Appendix: The vacuum level above a patchy metal surface

1. Premises and conventions

A flat metal surface consists of patches. Each patch belongs to a class i = 1, 2, …, and class i covers the fraction f_i of the area, so that Σ_i f_i = 1. The z axis points from the metal into the vacuum, and r = (x, y) is the position along the surface. The elementary charge e is positive. Electron energies are counted from the Fermi level of the metal.

If φ is the electrostatic potential, the local vacuum level is

U(r, z) = −e φ(r, z).   (1)

The interaction of a test electron with its own image charge is not part of U. Four premises are used.

P1. The metal is in equilibrium, so one Fermi level holds for all patches.

P2. The plane z = 0 lies just outside the electron density of the metal, and the borders between patches are sharp lines. Above each interior point of a patch of class i, U tends to Φ_i as z → 0⁺. Here Φ_i is the work function of a uniform surface of class i.

P3. The half-space z > 0 holds no charge. Gauss's law then gives ∇²U = 0 there.

P4. U is bounded in z > 0. This excludes a mean applied field, whose potential would grow in proportion to z.

The boundary values form a piecewise constant function Φ(r), equal to Φ_i on the patches of class i. It is undefined on the borders, which have zero area. The area-weighted mean work function is

Φ̄ = Σ_i f_i Φ_i.   (2)

The aim is to show that U tends to Φ̄ far from the surface, and to find how fast the lateral variation dies out.

2. The potential as a weighted mean of the patches

Let ρ be the lateral distance between a surface point r′ and the point r above which U is wanted. Define

K(ρ, z) = z / [2π (ρ² + z²)^(3/2)].   (3)

This function equals −(1/2π) ∂/∂z of 1/√(ρ² + z²). The Coulomb potential is harmonic away from its source, and a derivative of a harmonic function is harmonic, so K is harmonic for z > 0. It is positive, and its integral over the plane is

∫₀^∞ 2πρ K dρ = z [−1/√(ρ² + z²)]₀^∞ = 1.   (4)

By Fatou's theorem for the half-space, a bounded harmonic function is the Poisson integral of its boundary values, which need to be known only up to a set of zero area. P2, P3 and P4 supply the conditions, and therefore

U(r, z) = ∫ K(|r − r′|, z) Φ(r′) d²r′.   (5)

Two consequences follow. Since K is positive with unit integral, U lies between the smallest and the largest Φ_i at every height. And if Φ(r) is periodic, a shift of r by a period can be absorbed in r′, so U has the same period at every height.

3. The plane average over a periodic pattern

Let Φ(r) repeat on a two-dimensional lattice with cell area A. The average of U over a cell at height z is

Ū(z) = (1/A) ∫_cell U(r, z) d²r.   (6)

For z > 0 the function U is smooth, so the derivatives may be taken under the integral. With P3,

d²Ū/dz² = −(1/A) ∫_cell (∂²U/∂x² + ∂²U/∂y²) d²r = −(1/A) ∮ n·∇U ds.   (7)

The last step is the divergence theorem in the plane, with n the outward normal of the cell edge. On opposite edges ∇U is the same by periodicity, while n has opposite signs. The edge integral vanishes, and Ū(z) = a + bz.

P4 requires b = 0. To find a, let z → 0⁺. U stays bounded and tends to Φ(r) everywhere except on the borders, so by dominated convergence the limit may be taken inside the integral (6). This gives a = (1/A) ∫_cell Φ d²r, which is the sum of the Φ_i weighted by their areas. Hence

Ū(z) = Φ̄ for every z > 0.   (8)

The plane average thus equals Φ̄ at every height. What changes with height is the deviation from it.

If a uniform field E_z is added, P4 applies to U − e E_z z in place of U. The same steps then give Ū(z) = Φ̄ + e E_z z, and the straight line extrapolated to z = 0 still ends at Φ̄.

4. Decay of the lateral variation

Let G denote the reciprocal lattice vectors of the pattern, for which exp(iG·r) has the period of the lattice. The Fourier coefficients of the boundary values and of the potential are

Φ_G = (1/A) ∫_cell Φ(r) exp(−iG·r) d²r,   U_G(z) = (1/A) ∫_cell U(r, z) exp(−iG·r) d²r.   (9)

Differentiate U_G twice with respect to z and replace ∂²U/∂z² by −(∂²U/∂x² + ∂²U/∂y²). Two integrations by parts move the lateral derivatives to the exponential, where they give the factor −|G|². The edge terms cancel by periodicity as before. The result is

d²U_G/dz² = |G|² U_G.   (10)

For G ≠ 0 the general solution is a exp(−|G|z) + b exp(|G|z). Since |U_G| cannot exceed the bound on |U|, b = 0. As z → 0⁺, dominated convergence gives U_G → Φ_G, so a = Φ_G. The coefficient with G = 0 is Φ̄ by (8). Therefore

U(r, z) = Φ̄ + Σ_{G≠0} Φ_G exp(iG·r) exp(−|G|z).   (11)

For z > 0 the series converges absolutely, because |Φ_G| is bounded and exp(−|G|z) is summable over a lattice. A smooth periodic function equals its Fourier series, so (11) holds at each point.

Let at least two classes have different work functions. Then some coefficient with G ≠ 0 differs from zero. Call G₁ the smallest length |G| among the nonzero vectors with Φ_G ≠ 0, and G₂ the next larger such length. Separate the terms with |G| = G₁:

U(r, z) = Φ̄ + Λ(r) exp(−G₁z) + R(r, z),   Λ(r) = Σ_{|G|=G₁} Φ_G exp(iG·r).   (12)

To bound the remainder, choose a fixed height z₀ > 0 and take z ≥ z₀. Each term in R has |G| ≥ G₂, so exp(−|G|z) ≤ exp(−G₂(z − z₀)) exp(−|G|z₀), and

|R| ≤ C exp(−G₂(z − z₀)),   C = Σ_{G≠0} |Φ_G| exp(−|G|z₀).   (13)

C is finite and independent of z. Since G₂ > G₁, the ratio R / exp(−G₁z) tends to zero as z → ∞. The term with Λ is therefore the leading lateral variation, and U → Φ̄ uniformly in r.

A bound for all heights follows from Parseval's theorem. Let σ(z) be the root-mean-square deviation of U from Φ̄ over a cell. Then

σ²(z) = Σ_{G≠0} |Φ_G|² exp(−2|G|z) ≤ σ²(0) exp(−2G₁z),   σ²(0) = Σ_i f_i (Φ_i − Φ̄)².   (14)

The limit also fixes the energy needed to bring an electron from the Fermi level to rest far away. The image energy of an electron in front of a flat conductor, −e²/(16πε₀z), vanishes as z → ∞. The energy needed is thus Φ̄, whichever patch the electron leaves from. Above a patch with Φ_i < Φ̄, the local vacuum level rises by Φ̄ − Φ_i in total between the surface and infinity.

5. The decay length and the period

Stripes. Let the pattern depend on x alone, with period L. The reciprocal vectors have the components 2πn/L with integer n. Let stripes of class 1 have the width fL and stripes of class 2 the width (1 − f)L, with 0 < f < 1, and let x = 0 be the middle of a stripe of class 1. For n ≠ 0 a constant has no Fourier coefficient, so the difference Φ₁ − Φ₂ on the stripe of class 1 gives

Φ_n = [(Φ₁ − Φ₂)/L] ∫_{−fL/2}^{fL/2} cos(2πnx/L) dx = (Φ₁ − Φ₂) sin(πnf)/(πn).   (15)

The coefficients with n = ±1 differ from zero for every f between 0 and 1. Hence G₁ = 2π/L, and the leading variation is

(2/π)(Φ₁ − Φ₂) sin(πf) cos(2πx/L) exp(−2πz/L).   (16)

Two-dimensional lattices. Let G be a reciprocal vector that is not an integer multiple of a shorter one. The lattice points lie on the parallel lines G·r = 2πn, whose spacing is 2π/|G|. If the vectors of length G₁ are of this kind, the leading variation decays as exp(−2πz/L), with L the spacing of their lattice lines. For a square lattice whose shortest reciprocal vectors have nonzero coefficients, L is the side of the cell. For a hexagonal lattice with lattice constant a, the widest line spacing is √3a/2, and the shortest reciprocal vectors have the length 4π/(√3a).

Checkerboard. Square patches of side d alternate between two classes along x and y, so the pattern repeats after 2d in both directions. Averaged over y, it is constant in x, so the coefficients at (±π/d, 0) vanish, and likewise those at (0, ±π/d). The pattern is Φ̄ + ½(Φ₁ − Φ₂) s(x) s(y), where s is a square wave with the values ±1 and the period 2d. With x = 0 in the middle of a positive section, the first Fourier coefficient of s is 2/π. The coefficients at (±π/d, ±π/d) are therefore 2(Φ₁ − Φ₂)/π², and G₁ = √2π/d. The relevant period is the line spacing √2d of the primitive lattice, not the repeat distance 2d along the patch edges.

6. An ordered array of square grains

Let square grains of side d fill the plane, and let a cell of 2 × 2 grains contain three grains of class 1 and one of class 2. The period along x and y is L = 2d, and the fractions are f₁ = 3/4 and f₂ = 1/4. Put the origin at the centre of a grain of class 2 and write Δ = Φ₁ − Φ₂. Then

Φ(r) = Φ₁ − Δ χ(x) χ(y),   (17)

where χ has the period L, equals 1 for |x| < d/2 and equals 0 in the rest of the period. Its Fourier coefficients are c₀ = 1/2 and c_m = sin(πm/2)/(πm) for m ≠ 0. For even m ≠ 0 they vanish. Equation (11) becomes

U = Φ₁ − Δ Σ_{m,n} c_m c_n exp[2πi(mx + ny)/L] exp[−2π√(m² + n²) z/L].   (18)

Define the contrast S(z) as the value of U above the point (d, d) minus the value above the origin. The point (d, d) is the centre of the grain of class 1 that touches the origin's grain at a corner. There the phase factor is (−1)^(m+n), so

S(z) = Δ Σ_{m,n} c_m c_n [1 − (−1)^(m+n)] exp[−2π√(m² + n²) z/L].   (19)

The bracket equals 2 if m + n is odd and 0 otherwise. If m + n is odd, one index is even, and its coefficient vanishes unless that index is zero. The other index is odd. Let q = exp(−2πz/L). The two choices of the zero index, the two signs of the odd index, the bracket 2 and the factor c₀ = 1/2 together give the factor 4:

S(z) = 4Δ Σ_{m=1,3,5,…} sin(πm/2) q^m/(πm) = (4Δ/π)(q − q³/3 + q⁵/5 − …) = (4Δ/π) arctan q.   (20)

At z = 0, q = 1 and S = Δ, as the boundary values require. As z grows, q becomes small and S tends to (4Δ/π) exp(−2πz/L), in agreement with the general law for G₁ = 2π/L.

7. Surfaces without a period

The mean remains the limit if periodicity is dropped. Let M(R) be the average of Φ(r′) over a disc of radius R centred at r. Assume that M(R) tends to a limit Φ̄ as R → ∞; this limit is the area-weighted mean of the extended surface. The integral of Φ over the disc is πR²M(R), so (5) reads

U(r, z) = ∫₀^∞ K(R, z) d[πR²M(R)].   (21)

Integrate by parts. At R = 0 the boundary term is zero, and for R → ∞ it vanishes because πR²K tends to z/(2R) while M is bounded. With −πR² ∂K/∂R = 3zR³/[2(R² + z²)^(5/2)] and R = zt,

U(r, z) = ∫₀^∞ g(t) M(zt) dt,   g(t) = (3/2) t³/(1 + t²)^(5/2).   (22)

The weight g is positive and its integral is 1. For each t > 0, M(zt) → Φ̄ as z → ∞. Dominated convergence gives

U(r, z) → Φ̄.   (23)

The rate now depends on how fast the disc averages settle. If |M(R) − Φ̄| ≤ B/R for all R > 0, with a constant B, then (22) gives |U − Φ̄| ≤ (B/z) ∫₀^∞ g(t)/t dt = B/(2z). This bound falls as a power of z, not exponentially.

8. Randomly assigned grains

Keep the square grains of side d, but let each grain belong to class 1 with probability f and to class 2 with probability 1 − f, independently of the others. By (5), the potential above a chosen point is U = Σ_j w_j Φ_(j), where Φ_(j) is the work function of grain j and w_j is the integral of K over that grain.

For lateral coordinates x and y counted from the chosen point, let

F(x, y) = arctan{xy/[z√(x² + y² + z²)]}.   (24)

Differentiation gives ∂²F/∂x∂y = z/(x² + y² + z²)^(3/2) = 2πK. A grain with x₁ < x < x₂ and y₁ < y < y₂ therefore has the weight

w = [F(x₂, y₂) − F(x₁, y₂) − F(x₂, y₁) + F(x₁, y₁)]/(2π).   (25)

The weights add up to 1 by (4), so the expected value of U is Φ̄ = fΦ₁ + (1 − f)Φ₂ at every height. The variances of independent terms add, and each grain has the variance f(1 − f)Δ². The root-mean-square deviation over the random assignments is

σ_r(z) = |Δ| √[f(1 − f)] √(Σ_j w_j²).   (26)

For d/z → 0 the sum can be evaluated. By the mean value theorem, w_j = d²K(ρ_j, z) with ρ_j the distance of some point in grain j. In lengths divided by z, Σ_j w_j² is thus (d/z)² times a Riemann sum for the integral of z⁴K² over the plane with squares of side d/z. That integral is

∫₀^∞ 2πt dt/[4π²(1 + t²)³] = 1/(8π).   (27)

Therefore, for z large compared with d,

σ_r(z) → |Δ| √[f(1 − f)] d/(√(8π) z).   (28)

The deviation vanishes far away, so the area average holds in the mean-square sense. The decay is that of 1/z. The exponential law belongs to the periodic arrangement: a random pattern contains lateral variations of arbitrarily long wavelength, and (11) shows that these reach farthest.

9. Illustration: polycrystalline TiN with 5 nm grains

The film is a model of polycrystalline TiN with square grains of side d = 5 nm in two orientation classes. Their work functions are assumed to be Φ₁ = 4.6 eV and Φ₂ = 4.4 eV. Three quarters of the area belong to class 1. All results below are those of this model.

By (2), the vacuum level far from the film lies

Φ̄ = (3/4)Φ₁ + (1/4)Φ₂ = 4.55 eV

above the Fermi level. The grains are arranged in two ways: in the ordered array of section 6, with the period L = 2d = 10 nm, and at random as in section 8, with f = 3/4. For the ordered array, S follows from (20), and its leading term is (4Δ/π) exp(−2πz/L). For the random film, σ_r follows from (25) and (26) above the centre of a grain, with the sum taken over the nearest 31 × 31 grains.

At z = 2.5 nm: S = 52.2 meV, leading term 52.9 meV, σ_r = 31.6 meV.
At z = 5 nm: S = 11.0 meV, leading term 11.0 meV, σ_r = 16.5 meV.
At z = 10 nm: S = 0.476 meV, leading term 0.476 meV, σ_r = 8.51 meV.

At the last height, which equals one period, the contrast of the ordered array is below 1 meV. The random film has the same grain size, the same work functions and the same mean vacuum level, yet its root-mean-square deviation there is more than ten times the ordered contrast. In this model the area fractions fix the distant vacuum level, and the arrangement of the grains fixes the height at which it is reached.

The height z is varied in the plot of the ordered contrast S and the random film's deviation σ_r, with d = 5 nm, Φ₁ = 4.6 eV, Φ₂ = 4.4 eV and three quarters of the area in class 1 held fixed. S is the larger of the two close to the surface, but the curves cross between z = 2.5 nm and z = 5 nm. Farther out, S falls along a straight line on the logarithmic scale, as an exponential does, while σ_r flattens and stays far above it.

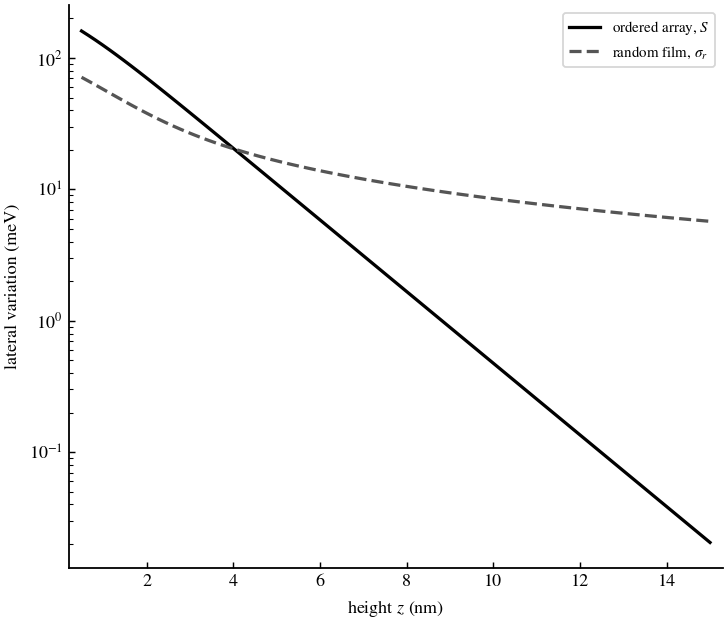

